\section*{Electron teleportation through a Majorana Coulomb island}

\textbf{Lecturer:} A floating superconducting island with one Majorana mode at each end can pass single electrons from lead to lead. The result has two parts. The conductance peaks repeat with a period of one electron in gate charge, and each has the height
\begin{equation}
G_{\rm peak}=\frac{e^2}{h}\,\frac{4\Gamma_L\Gamma_R}{(\Gamma_L+\Gamma_R)^2}. \label{peak}
\end{equation}
In the valley between two peaks, the amplitude that moves an electron from the right lead to the left lead is
\begin{equation}
A=i\,t_Lt_R^*\,(i\gamma_L\gamma_R)\left(\frac1{E_+}+\frac1{E_-}\right). \label{valley}
\end{equation}
Here $E_+$ and $E_-$ are the costs of adding and removing one electron. The length of the island does not appear.

\textbf{Student:} I want the model before I accept either formula. What are the operators, and which states do they act on?

\section*{The model}

\textbf{Lecturer:} Let $N$ be the number of electrons on the island, counted from an even reference number. The charging energy is
\begin{equation}
U(N)=E_C(N-n_g)^2,\qquad E_C=\frac{e^2}{2C},
\end{equation}
with $C$ the total capacitance and $n_g$ the gate charge in units of the electron charge. The operator $e^{-i\phi/2}$ lowers $N$ by one. The end modes obey $\gamma_j^\dagger=\gamma_j$, $\gamma_j^2=1$ and $\gamma_L\gamma_R=-\gamma_R\gamma_L$. They commute with $\phi$ and anticommute with the lead electrons. They have zero energy and no overlap.

Each lead $j=L,R$ has one channel with levels $\varepsilon_k$, measured from the Fermi level, and density of states $\rho_j$. Tunnelling is described by
\begin{equation}
H_T=\sum_{jk}t_j\,c_{jk}^\dagger\gamma_je^{-i\phi/2}+{\rm h.c.},\qquad \Gamma_j=2\pi\rho_j|t_j|^2. \label{HT}
\end{equation}
I take zero temperature and vanishing bias.

\textbf{Student:} Two Majorana modes make a two-level system. Does each charge $N$ then have two ground states?

\textbf{Lecturer:} No, because parity ties the modes to the charge. Define
\begin{equation}
d=\tfrac12(\gamma_L+i\gamma_R),\qquad i\gamma_L\gamma_R=2d^\dagger d-1 .
\end{equation}
With all other electrons paired, $d$ is empty for even $N$ and filled for odd $N$. So $i\gamma_L\gamma_R=-(-1)^N$, and each $N$ has one ground state.

\textbf{Student:} An odd electron has no partner, and the superconductor has a gap $\Delta$. Where does a period of one electron come from?

\textbf{Lecturer:} Let the lowest level for the unpaired electron have energy $E_0$, so that odd $N$ costs $U(N)+E_0$. The charge states 0 and 1 are degenerate when $E_C(1-2n_g)+E_0=0$. The states 1 and 2 follow by reflection about $n_g=1$. Hence $N=1$ is the ground state for
\begin{equation}
\frac12+\frac{E_0}{2E_C}<n_g<\frac32-\frac{E_0}{2E_C},
\end{equation}
and the spacings of the peaks across odd and even valleys are
\begin{equation}
s_{\rm odd}=1-\frac{E_0}{E_C},\qquad s_{\rm even}=1+\frac{E_0}{E_C}\qquad(E_0<E_C).
\end{equation}
If $E_0\ge E_C$, the odd interval has closed. The ground state then changes from 0 to 2 at $n_g=1$, and the period is two electrons.

\textbf{Student:} So where does the condition $\Delta>E_C$ enter?

\textbf{Lecturer:} Without a level inside the gap, $E_0=\Delta$. The condition $\Delta>E_C$ then gives the period $2e$. When a level falls from $\Delta$ to zero, the same island crosses from $2e$ to $1e$.

Take a model island of the InSb--Al kind, with an assumed gap of 0.22 meV and an assumed $E_C$ of 0.12 meV. At $E_0=\Delta$ the odd valleys are absent. At an assumed intermediate $E_0$ of 0.06 meV the spacings are 0.500 for odd valleys and 1.50 for even valleys. At $E_0=0$ both are 1. From here on, $E_0=0$.

\section*{First derivation: operators and equations of motion}

\textbf{Student:} Start with a peak. Which states do you keep?

\textbf{Lecturer:} Near $n_g=N_0+\frac12$, I keep the charges $N_0$ and $N_0+1$. At the degeneracy point, the next charge states on either side lie $2E_C$ higher, so I assume $\Gamma=\Gamma_L+\Gamma_R\ll E_C$. Let $N_0$ be even and define
\begin{equation}
f=\tfrac12(\gamma_L+i\gamma_R)e^{-i\phi/2}=d\,e^{-i\phi/2}. \label{f}
\end{equation}

\textbf{Student:} You multiplied a fermion by a phase operator. Is the product still a fermion?

\textbf{Lecturer:} Check the algebra. Since $\phi$ commutes with $d$, we have $f^2=d^2e^{-i\phi}=0$. The phase factors cancel in $ff^\dagger+f^\dagger f=dd^\dagger+d^\dagger d=1$. Also, $f$ anticommutes with the lead electrons because $d$ does.

Now invert the definition of $d$:
\begin{equation}
\gamma_L=d+d^\dagger,\qquad \gamma_R=-i(d-d^\dagger).
\end{equation}
The operator $d^\dagger e^{-i\phi/2}$ gives zero on $N_0+1$, where $d$ is filled. On $N_0$ it leads to $N_0-1$, which I have dropped. Within the two charge states, therefore,
\begin{equation}
\gamma_Le^{-i\phi/2}\to f,\qquad \gamma_Re^{-i\phi/2}\to -if .
\end{equation}
Both ends address the same fermion with matrix elements of modulus one. The Hamiltonian becomes
\begin{equation}
H=\delta f^\dagger f+\sum_{jk}\varepsilon_kc_{jk}^\dagger c_{jk}+\sum_{jk}(\tau_jc_{jk}^\dagger f+{\rm h.c.}), \label{level}
\end{equation}
with $\tau_L=t_L$, $\tau_R=-it_R$ and $\delta=E_C[1-2(n_g-N_0)]$.

\textbf{Student:} The island is a superconductor. Why is there no Andreev reflection in this Hamiltonian?

\textbf{Lecturer:} Reflecting an electron as a hole adds two charges to the island. That final state lies outside the pair $N_0$, $N_0+1$. Accordingly, every term of (\ref{level}) conserves the number of lead electrons plus $f^\dagger f$.

\textbf{Student:} Then solve it, and show me the outgoing wave.

\textbf{Lecturer:} The Hamiltonian is quadratic, so the equations of motion are linear. At energy $E$ they read
\begin{equation}
(E-\varepsilon_k)c_{jk}=\tau_jf,\qquad (E-\delta)f=\sum_{jk}\tau_j^*c_{jk}.
\end{equation}
The first equation has a solution with an incoming wave and one with an outgoing wave:
\begin{equation}
c_{jk}=c_{jk}^{\rm in}+\frac{\tau_jf}{E-\varepsilon_k+i0}
=c_{jk}^{\rm out}+\frac{\tau_jf}{E-\varepsilon_k-i0}.
\end{equation}
Their difference is
\begin{equation}
c_{jk}^{\rm out}=c_{jk}^{\rm in}-2\pi i\,\delta(E-\varepsilon_k)\,\tau_jf,
\end{equation}
where $\delta(\cdot)$ with an argument is the Dirac function. For a flat, wide band the sum over $k$ gives $-i\Gamma_j/2$. Write $c^{\rm in}_{jk}=a_j\delta(E-\varepsilon_k)/\sqrt{\rho_j}$, and $c^{\rm out}_{jk}$ likewise with $b_j$. Then
\begin{equation}
f=\frac{\sum_j\sqrt{\rho_j}\,\tau_j^*a_j}{E-\delta+i\Gamma/2},\qquad b_j=a_j-2\pi i\sqrt{\rho_j}\,\tau_jf .
\end{equation}
The coefficient of $a_R$ in $b_L$ is the scattering amplitude
\begin{equation}
S_{LR}=\frac{-2\pi i\sqrt{\rho_L\rho_R}\,\tau_L\tau_R^*}{E-\delta+i\Gamma/2}.
\end{equation}
The Landauer formula at zero temperature takes $|S_{LR}|^2$ at $E=0$:
\begin{equation}
G=\frac{e^2}{h}\,\frac{\Gamma_L\Gamma_R}{\delta^2+\Gamma^2/4}. \label{BW}
\end{equation}
Setting $\delta=0$ gives (\ref{peak}).

\textbf{Student:} That was one peak with $N_0$ even. At the next peak your $f$ would empty the wrong state.

\textbf{Lecturer:} Correct. For odd $N_0$, the state $N_0$ has $d$ filled and $N_0+1$ has it empty. The lowering operator is then
\begin{equation}
f=d^\dagger e^{-i\phi/2}=\tfrac12(\gamma_L-i\gamma_R)e^{-i\phi/2},
\end{equation}
and $\tau_R=+it_R$. The moduli of $\tau_L$ and $\tau_R$ are unchanged, so the height is unchanged. The peaks lie at every half-integer $n_g$. This is the $1e$ period in both position and height.

\textbf{Student:} Now move to a valley. No second charge state is degenerate there, so what carries the electron?

\textbf{Lecturer:} Two virtual processes do. Put $n_g=N+\nu$ with $|\nu|<\frac12$. The costs are
\begin{equation}
E_+=E_C(1-2\nu),\qquad E_-=E_C(1+2\nu).
\end{equation}
I take lead electrons near the Fermi level, with energies small compared with $E_\pm$, and eliminate the neighbouring charges to second order in $H_T$. Each process contributes minus the product of its two tunnelling steps, divided by its cost.

In the first process, an electron enters from the right and one then leaves to the left. Reading operators from right to left, and leaving out the level index $k$, the product is
\begin{equation}
t_Lt_R^*\,c_L^\dagger\gamma_L\gamma_Rc_R=t_Lt_R^*\,\gamma_L\gamma_Rc_L^\dagger c_R .
\end{equation}
In the second process, an electron first leaves to the left, and one then enters from the right:
\begin{equation}
t_Lt_R^*\,\gamma_Rc_Rc_L^\dagger\gamma_L=t_Lt_R^*\,\gamma_R\gamma_Lc_Rc_L^\dagger .
\end{equation}

\textbf{Student:} The lead operators appear in the opposite order. That costs a minus sign, so why do the two processes not subtract?

\textbf{Lecturer:} The end modes also appear in the opposite order. Here $c_Rc_L^\dagger=-c_L^\dagger c_R$ and $\gamma_R\gamma_L=-\gamma_L\gamma_R$. The two minus signs cancel, and both processes carry $\gamma_L\gamma_Rc_L^\dagger c_R$. Their sum is
\begin{equation}
H_{\rm eff}=-t_Lt_R^*\,\gamma_L\gamma_R\left(\frac1{E_+}+\frac1{E_-}\right)c_L^\dagger c_R+{\rm h.c.}
\end{equation}
Since $-\gamma_L\gamma_R=i(i\gamma_L\gamma_R)$, the coefficient is (\ref{valley}). Terms that return an electron to its own lead also arise, but they transfer no charge.

\textbf{Student:} Does ``independent of length'' survive if a longer island has a larger capacitance?

\textbf{Lecturer:} The statement holds at fixed $t_j$ and $E_\pm$. A larger capacitance lowers $E_C$, and the amplitude changes through $E_\pm$. The factor that joins the two ends is $i\gamma_L\gamma_R$. It equals $+1$ or $-1$ at fixed $N$, whatever the distance between the ends. Its sign alternates from one valley to the next, so the transmitted phase shifts by $\pi$ while the modulus keeps the $1e$ period.

\textbf{Student:} Can I get a conductance from $A$?

\textbf{Lecturer:} To lowest order, $S_{LR}=-2\pi i\sqrt{\rho_L\rho_R}\,A$, which gives
\begin{equation}
G_{\rm valley}=\frac{e^2}{h}\,\Gamma_L\Gamma_R\left(\frac1{E_+}+\frac1{E_-}\right)^2. \label{Gv}
\end{equation}
As $E_+$ becomes small compared with $E_-$ but stays large compared with $\Gamma$, this tends to $(e^2/h)\Gamma_L\Gamma_R/E_+^2$. Since $E_+=\delta$ there, it is the tail of (\ref{BW}).

For the model island, assume $\Gamma_L$ is 0.004 meV and $\Gamma_R$ is 0.002 meV. The total width is then below a tenth of $E_C$. The peak height is 0.889 $e^2/h$, and the conductance in the middle of a valley is 0.00222 $e^2/h$.

The peak formula (\ref{BW}) levels off when $E_+=\delta$ falls below $\Gamma$, whereas the valley formula (\ref{Gv}) keeps rising and fails there. Above $\Gamma$ the two curves run close together, then separate towards the middle of the valley at the right edge, where the second process makes the valley result about four times larger. Both are plotted against the cost of adding an electron, with $\Gamma_L$ fixed at 0.004 meV, $\Gamma_R$ at 0.002 meV and $E_C$ at 0.12 meV.

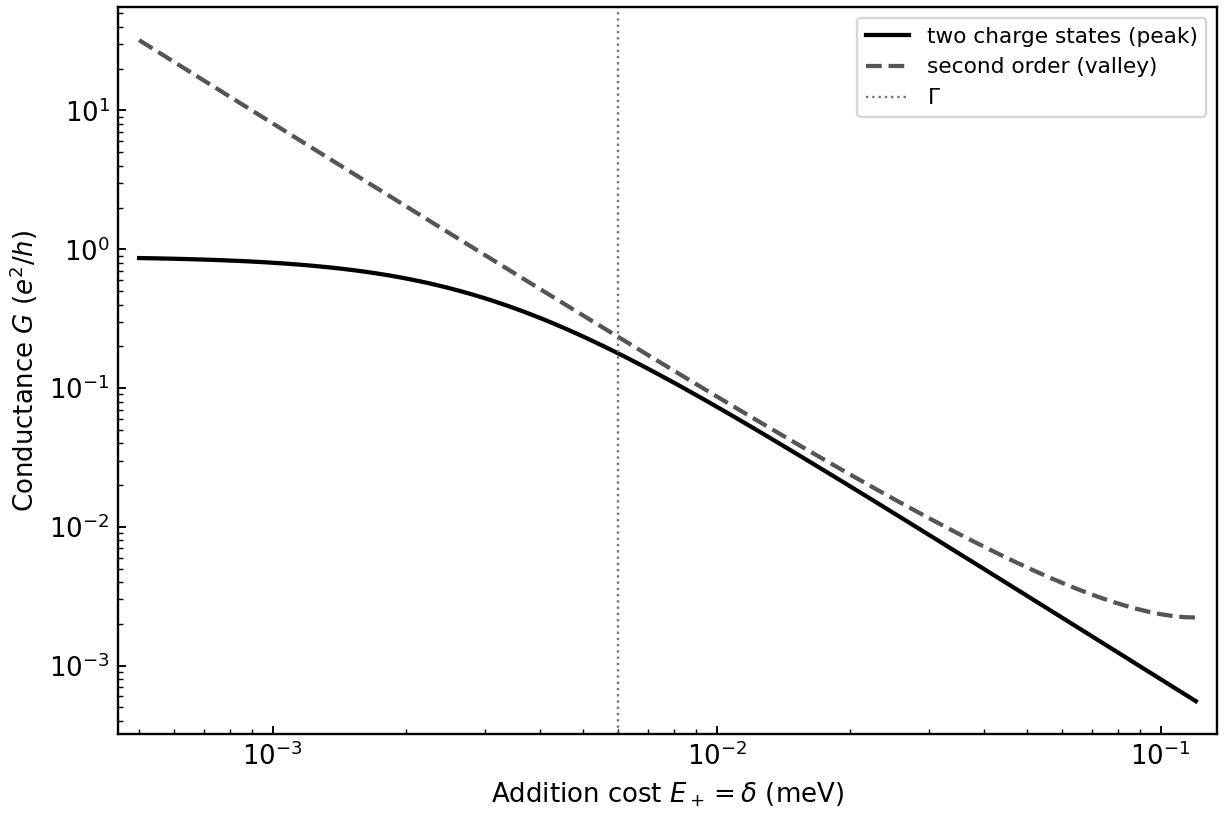

\section*{Second derivation: symmetry and a four-state spectrum}

\textbf{Student:} One chain of algebra can hide one sign error. Can you reach both formulas without the equations of motion and without summing virtual processes?

\textbf{Lecturer:} Yes. I use matrix elements between the single ground states $|N\rangle$. Write $\psi_j=\gamma_je^{-i\phi/2}$. For even $N$, and with the phases of the states fixed by $\psi_L$,
\begin{equation}
\begin{aligned}
\langle N|\psi_L|N{+}1\rangle&=1, & \langle N|\psi_R|N{+}1\rangle&=-i,\\
\langle N{-}1|\psi_L|N\rangle&=1, & \langle N{-}1|\psi_R|N\rangle&=i .
\end{aligned} \label{me}
\end{equation}

\textbf{Student:} Do the peak first. What replaces the scattering calculation?

\textbf{Lecturer:} A symmetry and the Friedel sum rule. At a peak two charge states remain, and one fermion $f$ lowers the charge. By (\ref{me}) it couples to the leads through $\tau_L=t_L$ and $\tau_R=-it_R$. Let $c_j(\varepsilon)$ be the lead operators normalised in energy, and define
\begin{equation}
b(\varepsilon)=\sum_jw_j^*c_j(\varepsilon),\qquad w_j=\sqrt{\frac{2\pi\rho_j}{\Gamma}}\,\tau_j,\qquad |w_j|^2=\frac{\Gamma_j}{\Gamma}.
\end{equation}
The weights $|w_j|^2$ add up to one. The coupling is $\sqrt{\Gamma/2\pi}\int d\varepsilon\,b^\dagger(\varepsilon)f+{\rm h.c.}$ The channel orthogonal to $b$ is dark, since it does not couple to the island.

\textbf{Student:} You still need the phase shift in the bright channel.

\textbf{Lecturer:} At $\delta=0$, in a band symmetric about the Fermi level, exchange particles and holes:
\begin{equation}
f\to f^\dagger,\qquad b(\varepsilon)\to-b^\dagger(-\varepsilon).
\end{equation}
The Hamiltonian maps to itself up to a constant, while $f^\dagger f$ maps to $1-f^\dagger f$. Hence $\langle f^\dagger f\rangle=\frac12$. For independent electrons at zero temperature and a flat, wide band, the Friedel sum rule gives the phase shift at the Fermi level as $\eta=\pi\langle f^\dagger f\rangle=\pi/2$.

The bright channel acquires the factor $e^{2i\eta}=-1$, and the dark channel acquires the factor 1. In the basis of the two leads,
\begin{equation}
S_{jj'}=\delta_{jj'}-2w_jw_{j'}^*,\qquad |S_{LR}|^2=4|w_L|^2|w_R|^2=\frac{4\Gamma_L\Gamma_R}{\Gamma^2}.
\end{equation}
The Landauer formula turns this into (\ref{peak}). At odd $N_0$ the sign of $\tau_R$ changes, but $|w_R|$ does not.

\textbf{Student:} At equal couplings the height is $e^2/h$. Does that follow from the bright channel alone?

\textbf{Lecturer:} No, it also needs the dark channel. In the diagonal element $1-2|w_j|^2$, the bright channel contributes $-|w_j|^2$ and the dark channel contributes $1-|w_j|^2$. With $|w_L|^2=|w_R|^2=\frac12$, the two contributions cancel. Nothing is reflected, and by unitarity everything is transmitted. With unequal couplings the reflection amplitude in the left lead is $(\Gamma_R-\Gamma_L)/\Gamma$.

\textbf{Student:} And the valley? I expect the two orderings to come back.

\textbf{Lecturer:} They are contained in a spectrum. Represent each lead by one orbital at the Fermi level. Take $N$ even and a total of $N+1$ electrons. There are four states:
\begin{equation}
|1\rangle=c_L^\dagger|N\rangle,\quad |2\rangle=c_R^\dagger|N\rangle,\quad |3\rangle=|N{+}1\rangle,\quad |4\rangle=c_L^\dagger c_R^\dagger|N{-}1\rangle .
\end{equation}
Choose the phases of the lead orbitals so that both couplings are real and positive, and first set $t_L=t_R=t$. With (\ref{me}) and the anticommutation of $\psi_j$ with the lead electrons,
\begin{equation}
H=\begin{pmatrix}0&0&t&-it\\0&0&-it&-t\\t&it&E_+&0\\it&-t&0&E_-\end{pmatrix}. \label{four}
\end{equation}

\textbf{Student:} Show me one of those signs. The entry $-t$ in the last row looks arbitrary.

\textbf{Lecturer:} It comes from $t\,c_L^\dagger\psi_Lc_R^\dagger|N\rangle$. Moving $\psi_L$ past $c_R^\dagger$ gives $-t\,c_L^\dagger c_R^\dagger\psi_L|N\rangle=-t|4\rangle$.

Now compare the last two rows. On the states $|1\rangle,|2\rangle$ they contain $(t,it)$ and $(it,-t)=i(t,it)$. These are proportional, so $|3\rangle$ and $|4\rangle$ couple to the same combination,
\begin{equation}
|B\rangle=\frac{|1\rangle-i|2\rangle}{\sqrt2}.
\end{equation}
The orthogonal combination $(|1\rangle+i|2\rangle)/\sqrt2$ is dark and has energy zero. Eliminating $|3\rangle$ and $|4\rangle$ from the eigenvalue equation gives, for the bright states,
\begin{equation}
\lambda=\frac{2t^2}{\lambda-E_+}+\frac{2t^2}{\lambda-E_-}.
\end{equation}
The root that vanishes with $t$ is
\begin{equation}
\lambda=-2t^2\left(\frac1{E_+}+\frac1{E_-}\right)+O(t^4).
\end{equation}

\textbf{Student:} That is an energy. Where is the transfer amplitude?

\textbf{Lecturer:} To order $t^2$, the Hamiltonian of the two low states is $\lambda|B\rangle\langle B|$. Its element from the right orbital to the left one is
\begin{equation}
\langle1|H_{\rm eff}|2\rangle=\frac{i\lambda}{2}=-i\,t^2\left(\frac1{E_+}+\frac1{E_-}\right).
\end{equation}

\textbf{Student:} You set the two couplings equal. How do you recover the general case?

\textbf{Lecturer:} A transfer from right to left at second order contains one factor $t_L$ and one factor $t_R^*$. So $A=K\,t_Lt_R^*$, with $K$ independent of both couplings. The equal case fixes
\begin{equation}
K=-i\left(\frac1{E_+}+\frac1{E_-}\right)\qquad(N\ \hbox{even}).
\end{equation}
For even $N$ we have $i\gamma_L\gamma_R=-1$, so this is (\ref{valley}). For odd $N$ the two right-end elements in (\ref{me}) change sign, and $K$ changes sign with them, as does $i\gamma_L\gamma_R$.

\section*{What each route assumes}

\textbf{Student:} Which premises do the two routes share?

\textbf{Lecturer:} Both use end modes at zero energy without overlap, one channel per lead, and fixed parity with no quasiparticle above the gap. Both use zero temperature, vanishing bias and $\Gamma\ll E_C<\Delta$. In the valley, both also require $\Gamma\ll E_\pm$.

\textbf{Student:} And where do they differ?

\textbf{Lecturer:} At the peak, the first route assumes a flat, wide band and solves the linear equations at every $\delta$. It therefore gives the line shape (\ref{BW}) as well as the height. The second route adds a particle-hole symmetric band and the Friedel sum rule. It uses the symmetry at $\delta=0$, so it gives the height without the line shape.

In the valley, the first route assumes second-order elimination of the neighbouring charge states, with lead energies small compared with $E_\pm$. The second replaces each lead by one orbital at the Fermi level, keeps the charges $N-1$, $N$ and $N+1$, and expands an eigenvalue for small $t$. It then needs the bilinear form $K\,t_Lt_R^*$ to pass from equal to unequal couplings.